The fixed turn-on current behind the shunt-limited trigger coefficient

In the shunt-limited description of latch-up, the trigger current is I_T = V_on(T)/R(T), with a well resistance R ∝ T^m. Taking the logarithm and differentiating gives

(1/I_T) dI_T/dT = (1/V_on) dV_on/dT − m/T.

A falling turn-on voltage and, for m > 0, a rising well resistance both lower I_T. This section examines one assumption: V_on is the junction voltage at a collector current I₀ that stays fixed as the chip heats.

Where the assumption enters

Let V be the forward emitter–base voltage of the parasitic pnp transistor, whose base is the n-well. The well resistance R shunts this junction. An external trigger current I, counted positive, is drawn out of the well. With V_t = kT/q, where q is the elementary charge, the pnp collector current is

I_C = I_s(T) exp(V/V_t).

All of I_C enters the base of the parasitic npn transistor, which draws β_n I_C from the well. The shunt and the pnp base supply V/R and I_C/β_p. The static current balance is therefore

I = V/R − g I_s exp(V/V_t), with g = β_n − 1/β_p.

The gains are taken as independent of current and temperature, with β_n β_p > 1, so that g > 0. The second derivative of I with respect to V is then negative, and I(V) has a single maximum. Above this maximum no static balance exists: the excess current charges the junction and V keeps rising. The maximum is the trigger current.

Setting dI/dV = 0 gives I_C = V_t/(gR) at the voltage V* = V_t ln[V_t/(g R I_s)]. Inserting this in the balance yields

I_T = (V* − V_t)/R = V_e/R, with V_e = V_t ln(I_e/I_s) and I_e = V_t/(e g R).

Here e is the base of natural logarithms. The form I_T = V/R survives, but the voltage in it belongs to the collector current I_e, which varies as T/R ∝ T^(1−m). Replacing I_e by a constant I₀ turns V_e into V_on(T) = V_t ln(I₀/I_s). That is the step at which the assumption enters.

The correction

Choose I₀ = I_e(T₀), so that both descriptions agree at the starting temperature T₀. Then

V_e = V_on + δ, with δ = (1 − m) V_t ln(T/T₀).

The temperature coefficient becomes

(1/I_T) dI_T/dT = (1/V_e) dV_e/dT − m/T.

To first order in δ, the term added to the original coefficient is

Δ = d(δ/V_on)/dT = (1/V_on) dδ/dT − (δ/V_on²) dV_on/dT,

where dδ/dT = (1 − m)(k/q)[1 + ln(T/T₀)]. At T₀ itself δ = 0, and the added term is (1 − m)k/(qV_on) without further approximation. It vanishes for m = 1, because T/R is then constant. For m > 1 it is negative: the rising resistance lowers the current at which the feedback takes over, and with it the junction voltage needed.

Size between 300 K and 425 K

Consider a model latch-up path in an automotive chip heated uniformly from T₀ = 300 K to 425 K. Its assumed parameters are m = 2, R(T₀) = 200 Ω and V_on(T₀) = 0.7 V. The saturation current is assumed to follow

I_s(T) = I_s(T₀) (T/T₀)^p exp[−(qV_g/k)(1/T − 1/T₀)],

with assumed p = 3 and V_g = 1.2 V. Substitution in V_on = V_t ln(I₀/I_s) gives

V_on(T) = V_g − [V_g − V_on(T₀)] T/T₀ − p V_t ln(T/T₀).

At T₀ the original coefficient is −0.00942 K⁻¹, and the correction adds −1.23 × 10⁻⁴ K⁻¹.

At 425 K, the current I_e has changed to 0.706 times its starting value. The fixed-current voltage is V_on = 0.453 V, and the shift is δ = −12.8 mV. The original coefficient is −0.00915 K⁻¹. The first-order correction is Δ = −3.81 × 10⁻⁴ K⁻¹, while the full expression with V_e gives a change of −3.92 × 10⁻⁴ K⁻¹.

The temperature coefficient (1/I_T) dI_T/dT is plotted against temperature for the fixed current I₀ and for the full expression with V_e, with m = 2, p = 3, V_g = 1.2 V and V_on(T₀) = 0.7 V at T₀ = 300 K. Both curves first rise and then fall again. The corrected one lies lower throughout, and the gap between them widens as the chip heats.

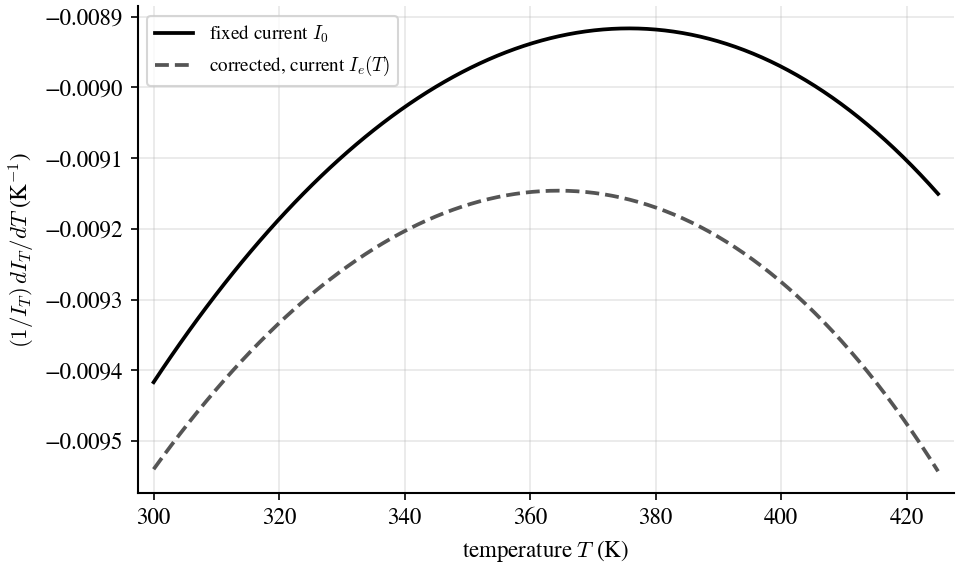

The trigger current starts at 3.50 mA. At 425 K the fixed-current assumption predicts 1.130 mA, and the corrected model gives 1.098 mA. The relative correction to the hot trigger current is δ/V_on = −2.81 %.

In this model the correction therefore strengthens the fall of the trigger current. Since δ has the same form as the last term of V_on(T), dropping the assumption amounts to replacing p by p + m − 1:

V_e(T) = V_g − [V_g − V_on(T₀)] T/T₀ − (p + m − 1) V_t ln(T/T₀).

The exponent m thus acts twice: directly through the shunt resistance, and logarithmically through the current at which the junction turns on.